## Boron outdiffusion from a p+ silicon substrate into a growing layer

### Problem

An undoped silicon layer of thickness $h$ = 5 µm is grown from SiHCl₃ at 1130 °C on a silicon substrate uniformly doped with boron. The data are:

- substrate doping $C_s$ = 10¹⁹ cm⁻³
- growth rate $v$ = 20 nm/s, constant from the start of growth
- boron diffusivity $D$ = 3 × 10⁻¹³ cm²/s, an assumed value, taken as constant and equal in substrate and layer

The substrate is treated as infinitely thick. No boron enters or leaves through the growing surface, and diffusion stops when growth stops. The numerical results below are those of this model.

(a) Derive the boron profile and its limit for $vt\gg 2\sqrt{Dt}$.

(b) Evaluate the profile at the end of growth.

(c) Find the distance $x_c$ from the original interface at which the boron concentration has fallen to $C_b$ = 10¹⁶ cm⁻³, and the boron dose in the layer.

(d) Find the growth rate that reduces this distance to 250 nm for the same $h$ and $D$.

### Solution

**(a) Profile.** Let $x$ be measured from the original interface, positive into the layer. The substrate occupies $x<0$, and the growing surface is at $x=vt$. In the solid,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=C_s\quad (x<0).$$

The boron content between a fixed plane deep in the substrate and the surface changes at the rate $vC+D\,\partial C/\partial x$, evaluated at the surface. Since no boron crosses the surface,

$$D\frac{\partial C}{\partial x}+vC=0\qquad\text{at } x=vt .$$

To satisfy this condition, continue the initial profile formally to $\xi>0$ by a function $f(\xi)$, with $f=C_s$ for $\xi<0$, and write

$$C(x,t)=\int_{-\infty}^{\infty} f(\xi)\,G(x-\xi,t)\,d\xi,\qquad G(x,t)=\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}} .$$

This obeys the diffusion equation and the initial condition. At the surface,

$$G(vt-\xi,t)=\frac{e^{-v^2t/4D}}{\sqrt{4\pi Dt}}\,e^{v\xi/2D}\,e^{-\xi^2/4Dt}.$$

Insertion into the surface condition and one integration by parts, with $f$ continuous, give

$$\int_{-\infty}^{\infty}e^{v\xi/2D}\left(vf+D\frac{df}{d\xi}\right)e^{-\xi^2/4Dt}\,d\xi=0 .$$

The integral vanishes at all times if the factor in front of the Gaussian is odd in $\xi$. For $\xi<0$ that factor is $vC_s e^{v\xi/2D}$. Hence, for $\xi>0$,

$$vf+D\frac{df}{d\xi}=-vC_s e^{-v\xi/D},\qquad f(0)=C_s,$$

with the solution

$$f(\xi)=C_s\left(1-\frac{v\xi}{D}\right)e^{-v\xi/D}\qquad(\xi>0).$$

The solution is unique among those whose differences are square-integrable. The difference $w$ of two solutions obeys

$$\frac{d}{dt}\int_{-\infty}^{vt}\frac{w^2}{2}\,dx=-\frac{v}{2}w^2(vt,t)-D\int_{-\infty}^{vt}\left(\frac{\partial w}{\partial x}\right)^2dx\le 0,$$

so $w$ stays zero if it starts at zero.

Now define the dimensionless variables

$$z=\frac{x}{2\sqrt{Dt}},\qquad \beta=\frac{vt}{2\sqrt{Dt}},\qquad s=\frac{v\xi}{D}.$$

The part $\xi<0$ integrates to a complementary error function, and the full profile is

$$\frac{C}{C_s}=\frac12\operatorname{erfc}z+R,\qquad R=\frac{1}{4\sqrt{\pi}\,\beta}\int_0^\infty(1-s)\,e^{-s}\,e^{-(z-s/4\beta)^2}\,ds .$$

The last Gaussian is at most 1, and $\int_0^\infty|1-s|e^{-s}ds=2/e$. Therefore

$$|R|\le\frac{1}{2e\sqrt{\pi}\,\beta}.$$

For $\beta\gg1$, which is the condition $vt\gg2\sqrt{Dt}$, the profile becomes

$$\boxed{C(x,t)=\frac{C_s}{2}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)}$$

with an error that vanishes relative to $C_s$ as $\beta\to\infty$.

The interface concentration approaches $C_s/2$ in this limit. It does not start there: at $x=0$, the substitution $s=4\beta q$ gives $R\to\pi^{-1/2}\int_0^\infty e^{-q^2}dq=1/2$ as $\beta\to0$, so the interface starts at $C_s$.

**(b) End of growth.** The growth time is

$$t=\frac{h}{v},$$

which is 5 µm divided by 20 nm/s, or 250 s. The diffusion length is $2\sqrt{Dt}$ = 173 nm, so that $\beta=h/(2\sqrt{Dt})$ = 28.9. The bound on $|R|$ is 0.359 percent.

The table gives the limiting profile and the relative deviation of the full profile from it, $R/(\tfrac12\operatorname{erfc}z)$.

| $x$ (nm) | $z$ | $C$ from the limiting profile (cm⁻³) | Deviation of full profile (percent) |
|---|---|---|---|
| 0 | 0 | 5.00 × 10¹⁸ | 2.9 × 10⁻⁴ |
| 100 | 0.577 | 2.07 × 10¹⁸ | −0.017 |
| 200 | 1.15 | 5.12 × 10¹⁷ | −0.052 |
| 300 | 1.73 | 7.15 × 10¹⁶ | −0.11 |

**(c) Penetration distance and dose.** The distance follows from

$$\frac12\operatorname{erfc}z_c=\frac{C_b}{C_s},\qquad x_c=2z_c\sqrt{Dt}.$$

The concentration ratio is 0.00100, which gives $z_c$ = 2.19 and

$x_c$ = 2.19 × 173 nm = 378 nm.

Since the limiting profile decreases with $x$, it lies below $C_b$ in the outer 4.62 µm of the layer.

The ratio $C_b/C_s$ is smaller than the bound on $|R|$, so the bound alone does not show that the full concentration at $x_c$ is close to $C_b$. Evaluating the integral for $R$ at $z_c$ shows that the full concentration there differs from $C_b$ by −0.17 percent.

The dose in the layer, with its upper limit $h$ replaced by infinity for $\beta\gg1$, is

$$Q=\int_0^\infty\frac{C_s}{2}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)dx=C_s\sqrt{\frac{Dt}{\pi}},$$

because $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt{\pi}$. With $C_s$ in cm⁻³ and $\sqrt{Dt}$ = 8.66 × 10⁻⁶ cm, this gives $Q$ = 4.89 × 10¹³ cm⁻².

**(d) Required growth rate.** At fixed thickness, $t=h/v$ and

$$x_c=2z_c\sqrt{\frac{Dh}{v}},\qquad v=\frac{4Dh\,z_c^2}{x_c^2}.$$

The value of $z_c$ depends on the concentration ratio alone and is unchanged. For $x_c$ = 250 nm the required rate is $v$ = 45.8 nm/s, and the growth time becomes 109 s. At this rate $\beta=\tfrac12\sqrt{vh/D}$ = 43.7, larger than in part (b), so the condition for the limiting profile is met more strongly.

Growth at 20 nm/s is compared with growth at 45.8 nm/s through the limiting profiles at the end of growth, for the same $h$ = 5 µm, $D$ = 3 × 10⁻¹³ cm²/s and $C_s$ = 10¹⁹ cm⁻³. Both profiles start from $C_s/2$ at the original interface, but the faster growth gives the steeper fall, and the crossing with $C_b$ moves from 378 nm to 250 nm.

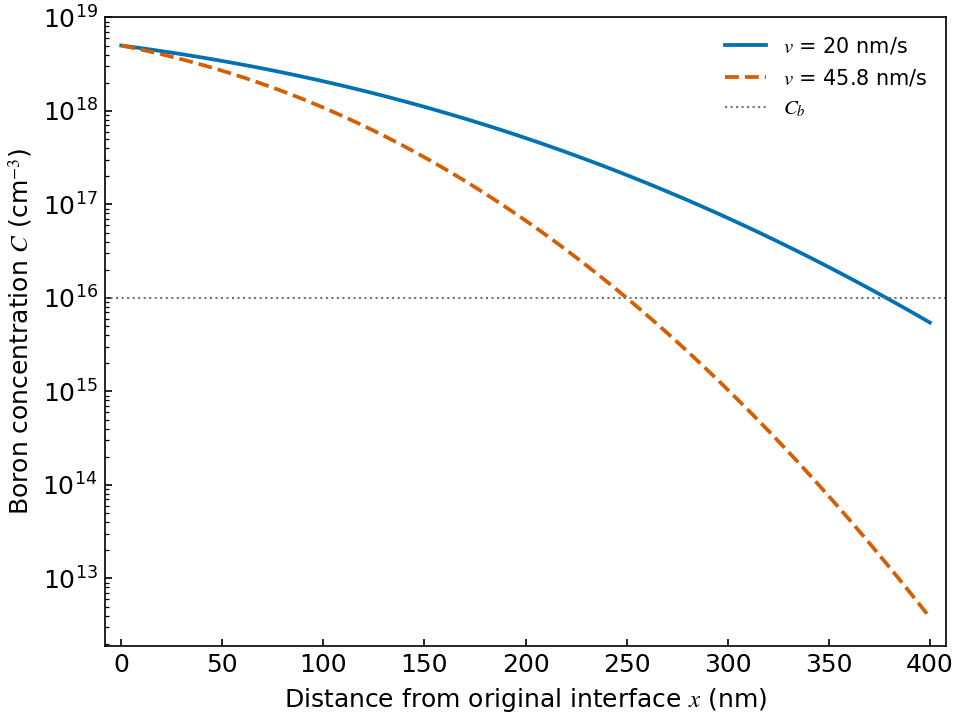

